A lower bound on the four-point susceptibility: limits, scaling and crossovers

1. Quantities and dimensions

Take N classical particles in equilibrium at temperature T and fixed volume. Write k for Boltzmann's constant and b = 1/(kT). For a wave vector q, the memory that one trajectory keeps of its starting configuration is

A(t) = (1/N) Σⱼ cos[q·(rⱼ(t) − rⱼ(0))].

With ⟨…⟩ the average over trajectories and δA = A − ⟨A⟩, define

C(t) = ⟨A⟩,  χ₄(t) = N⟨δA²⟩,  χ_T(t) = ∂C/∂T at fixed t.

Each cosine has a variance of at most 1, so the single-particle terms of the four-point susceptibility χ₄ add up to at most 1. A value χ₄ > 1 therefore proves that different particles move in a correlated way. The heat capacity per particle, c, fixes the canonical variance of the energy E: ⟨δE²⟩ = NkT²c.

Predict: what form can a bound on χ₄ take if it is built from χ_T, T, c and k?

These ingredients give two independent pure numbers, Tχ_T and c/k. Multiplying A by a constant λ multiplies χ₄ by λ² and χ_T by λ. A bound that respects this scaling has the form (Tχ_T)² g(c/k), with a function g that dimensions leave open.

2. Newtonian dynamics

Draw the initial state with weight proportional to exp(−bE), at zero total momentum, and let it evolve by Newton's equations. These equations do not contain T, so the whole temperature dependence of C lies in the initial weight. Differentiating the normalised weight gives ∂C/∂b = −⟨δA δE⟩, or

kT²χ_T = ⟨δA δE⟩.  (1)

Predict: which inequality turns this covariance into a statement about χ₄?

The Cauchy–Schwarz inequality gives (kT²χ_T)² ≤ (χ₄/N)(NkT²c). The particle number cancels:

χ₄(t) ≥ B(t) = kT²χ_T²/c.  (2)

Thus g = k/c. If the initial states are drawn at fixed pressure P, with weight exp[−b(E + PV)] and equations of motion free of T, the enthalpy replaces E. Then (2) holds with c_P for c and with χ_T taken at fixed pressure.

Predict: what does the inequality leave out?

Split the variance of A into the mean variance at fixed energy and the variance of the fixed-energy mean. Let N → ∞ at fixed t, with that mean a smooth function of E/N. An energy fluctuation then acts as a temperature shift δT = δE/(Nc), of variance kT²/(Nc), and moves the mean by χ_T δT. The result is the Lebowitz–Percus–Verlet relation

χ₄ = χ₄(fixed E) + B.  (3)

So B is the part of χ₄ that comes from the spread of initial energies.

3. Time and stretching

Let the decay have the stretched form

C = f exp(−x),  x = (t/τ)^β,

with amplitude 0 < f ≤ 1 and Kohlrausch exponent 0 < β ≤ 1. The limits in time below refer to this form. Assume time–temperature superposition, meaning that f and β do not depend on T, and define Λ = −d ln τ/d ln T > 0. Since T ∂x/∂T = βΛx,

Tχ_T = −fβΛ x e^(−x),  B = (k/c)(fβΛ)² x² e^(−2x).  (4)

Predict: does the time of the peak depend on β?

It does not. The derivative of x e^(−x) vanishes at x = 1, which is t = τ for every β. The peak height is

B* = (k/c)(fβ/e)² (d ln τ/d ln T)².  (5)

Put y = ln x = β ln(t/τ), so that ln(B/B*) = 2 + 2y − 2e^y. Three regimes follow.

Early, x ≪ 1: B/B* = e²x²(1 − 2x + …), a growth as t^(2β).

Near the peak, |y| ≪ 1: ln(B/B*) = −y² − y³/3 − …, a Gaussian in ln t that falls faster on the late side.

Late, x ≫ 1: ln(B/B*) = −2x + 2 ln x + 2, a stretched decay with a logarithmic correction.

Half height is reached at x = 0.381 and x = 2.08, so the peak spans 0.737/β decades of time. As β decreases, the height falls as β² and the width grows as 1/β. The area is ∫B d ln t = (k/c)f²βΛ²/4, because ∫x e^(−2x) dx from 0 to ∞ equals 1/4.

Predict: if superposition fails weakly, which changes the peak height at first order, a drift of f or a drift of β?

Define ε = −(d ln f/d ln T)/(βΛ) and η = (d ln β/d ln T)/(βΛ). In Tχ_T the factor x e^(−x) becomes

(x + ε + ηx ln x) e^(−x).

A small ε alone moves the peak to x = 1 − ε and multiplies it by e^(2ε) ≈ 1 + 2ε. A small η alone adds 2ηy to ln B, which moves the peak to y ≈ η and multiplies it by 1 + η² to leading order. On the height, the amplitude acts at first order and the exponent at second order; both shift the position at first order.

4. Temperature and system size

Take the law τ = τ₀ exp[E_a/(k(T − T₀))] for T > T₀, with constant τ₀, E_a and T₀. Write ℓ = ln(τ/τ₀). Differentiation gives

Λ = ℓ(1 + ℓ/ℓ_×),  ℓ_× = E_a/(kT₀).

Predict: does B* grow as a power of τ?

With constant c, it grows as a power of ln τ in each of two limits. For ℓ ≪ ℓ_×, B* is proportional to ℓ²(1 + 2ℓ/ℓ_× + …). For ℓ ≫ ℓ_×, it is proportional to ℓ⁴(1 + 2ℓ_×/ℓ + …). The crossover ℓ = ℓ_× lies at T = 2T₀. In the Arrhenius case T₀ = 0, with constant c,

Λ = E_a/(kT),  B* = (T₁/T)²,  T₁ = (fβ/e)(E_a/k)√(k/c).  (6)

Below T₁ the bound exceeds 1 and proves correlated motion.

Predict: how large must N be for the linear step behind (3) to hold at the peak?

The temperature spread δT gives y the variance

v = N_×/N,  N_× = (k/c)(βΛ)².

To follow both sides of this crossover, model the fixed-energy mean of A at t = τ as G(y) = f exp(−e^y), with y Gaussian of mean zero and variance v. The energy contribution to χ₄ is N times the variance of G.

For N ≫ N_×, a Taylor expansion gives the variance vG′² + v²(G′G‴ + G″²/2), where G′ = −f/e, G″ = 0 and G‴ = f/e at y = 0. The contribution is B*(1 − N_×/N + …). This agrees with (2), because averaging over y also reduces χ_T by the factor 1 − v/2.

For N ≪ N_×, G is close to f or to 0 with equal probability, and the contribution tends to Nf²/4. The step between these values has ∫(G/f)(1 − G/f) dy = ln 2 and lies where the probability density is 1/√(2πv). It lowers the contribution by the fraction 4 ln 2/√(2πv).

5. Brownian dynamics

Let R collect all coordinates, U be a smooth potential energy and F = −∇U. Give every particle the same bare diffusion coefficient D. In a short time step h,

ΔR = bDFh + √(2Dh) ξ,

where the components of ξ are independent standard Gaussian numbers. Hold D fixed when T varies. Since D sets the unit of time, a temperature-dependent D is covered by taking χ_T at fixed Dt.

Predict: does (1) survive, with U in place of E?

It gains a term, because b now appears in the weight of every step, exp[−|ΔR − bDFh|²/(4Dh)]. The derivative of the logarithm of this weight with respect to b is √(Dh/2) F·ξ. Adding the initial weight gives

∂C/∂b = ⟨δA S⟩,  S = −δU(0) + √(Dh/2) Σ F·ξ,

with the sum over all steps up to t. Each ξ is independent of everything before it, so the terms of S are uncorrelated. For h → 0,

⟨S²⟩ = NkT²c_U + (Dt/2)⟨|F|²⟩.

Here c_U is the configurational heat capacity per particle, equal to c − 3k/2 for large N in three dimensions. Integration by parts gives ⟨|F|²⟩ = NkTκ, with the mean curvature κ = ⟨∇²U⟩/N. The Cauchy–Schwarz inequality now yields

χ₄(t) ≥ B_Br(t) = kT²χ_T²/[c_U(1 + t/t_×)],  t_× = 2c_U T/(Dκ).  (7)

The noise has brought in a third pure number, t/t_×. For equal χ_T, the bounds (2) and (7) cross where c_U(1 + t/t_×) = c, at t = 3kT/(Dκ). At later times the Brownian bound is the smaller.

Predict: can the factor 1 + t/t_× be dropped?

The derivation holds for any observable of finite variance, so test it on one coordinate u in the well U = κu²/2, with A = u(0)u(t). Here N = 1, c_U = k/2 and s = t/t_× = Dκt/(kT). Gaussian averages give

C = (kT/κ)e^(−s),  Tχ_T = (1 + s)C,  χ₄ = (kT/κ)²(1 + e^(−2s)).

Hence χ₄/B_Br = (e^(2s) + 1)/[2(1 + s)] = 1 + s² + …, and (7) is an equality through first order in s. Without the factor the ratio would be 1 − s + …, which is below 1. The factor cannot be dropped.

Now insert the stretched decay. With ρ = τ/t_× and K = (k/c_U)(fβΛ)²,

B_Br = K x² e^(−2x)/(1 + ρx^(1/β)).  (8)

Predict: which way does the peak move as ρ grows?

It moves to smaller t/τ, because the denominator increases with time. For ρ ≪ 1 it stays near x = 1, with height (K/e²)(1 − ρ + …). For ρ ≫ 1 and β > 1/2, the function to maximise is x^(2 − 1/β) e^(−2x), whose peak lies at m = 1 − 1/(2β). Expanding the denominator there gives the height

B*_Br = (K/ρ)(m/e)^(2m) [1 − 1/(ρm^(1/β)) + …].  (9)

For ρ ≫ 1 and β < 1/2, the peak lies at x ≪ 1, where (8) is proportional to t^(2β)/(1 + t/t_×). It sits at t = 2βt_×/(1 − 2β), and its height scales as Kρ^(−2β). The crossovers are therefore ρ ≈ 1 and, at large ρ, β = 1/2.

6. Numbers for a silica-like liquid

The BKS (van Beest–Kramer–van Santen) model describes silica as silicon and oxygen ions with pair forces. With a repulsive core that makes the Boltzmann weight normalisable, its Newtonian version obeys (2) and its Brownian version obeys (7).

The numbers below belong to a silica-like model with assumed parameters and are not simulation results for the BKS potential. Assume Arrhenius relaxation with E_a = 5 eV and τ = 2 ps at 4000 K, together with f = 0.8, β = 0.8 and c = 4k. For the Brownian version assume the same C(t), with D = 10⁻⁸ m²/s and κ = 60 eV/Å², both independent of T.

These inputs give c_U = 2.5k and T₁ = 6830 K. The Newtonian peak is 0.921 decades wide. At 3000 K the size crossover is N_× = 59.9, the time t_× is 0.0215 ps, and the two bounds cross at 0.0129 ps.

Predict: what happens to each peak when the temperature is halved?

In the table B* comes from (5), and B*_Br is the numerical maximum of (8).

T (K) | Λ | τ (ps) | B* | ρ | B*_Br
4000 | 14.5 | 2 | 2.92 | 69.6 | 0.107
3000 | 19.3 | 252 | 5.18 | 1.17 × 10⁴ | 0.00119
2500 | 23.2 | 1.20 × 10⁴ | 7.46 | 6.71 × 10⁵ | 2.98 × 10⁻⁵
2000 | 29.0 | 3.99 × 10⁶ | 11.7 | 2.78 × 10⁸ | 1.12 × 10⁻⁷

From the first row to the last, τ grows by a factor of 1.99 × 10⁶ and the Newtonian peak by a factor of 4, as (6) requires. Every row has ρ ≫ 1: even in the first, (9) gives 0.107, within one percent of the numerical maximum. The Brownian peak lies near t = 0.29τ, scales as Λ²t_×/τ, and falls by a factor of 9.52 × 10⁵ over the table.

Under Newtonian dynamics B* exceeds 1 in every row, so the temperature dependence of C proves correlated motion in this model. Under Brownian dynamics the same C(t) gives a bound below 1 in every row. Since (7) sets no upper limit on χ₄, it leaves open whether the Brownian motion is correlated.

Time t is varied in the figure, which shows the bounds (4) and (8) for the same C(t) at 4000 K, where τ = 2 ps. The curves cross at t = 3kT/(Dκ) = 0.0172 ps, and the Brownian bound is the smaller from then on. The Newtonian bound rises above 1 and peaks at t = τ with height 2.92, while the Brownian bound peaks earlier and reaches only 0.107.

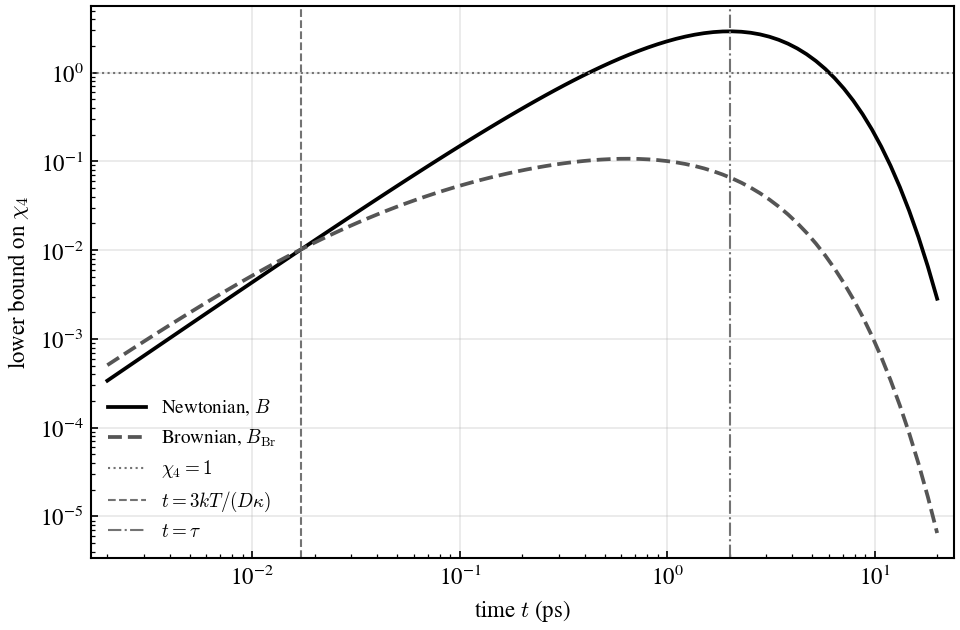

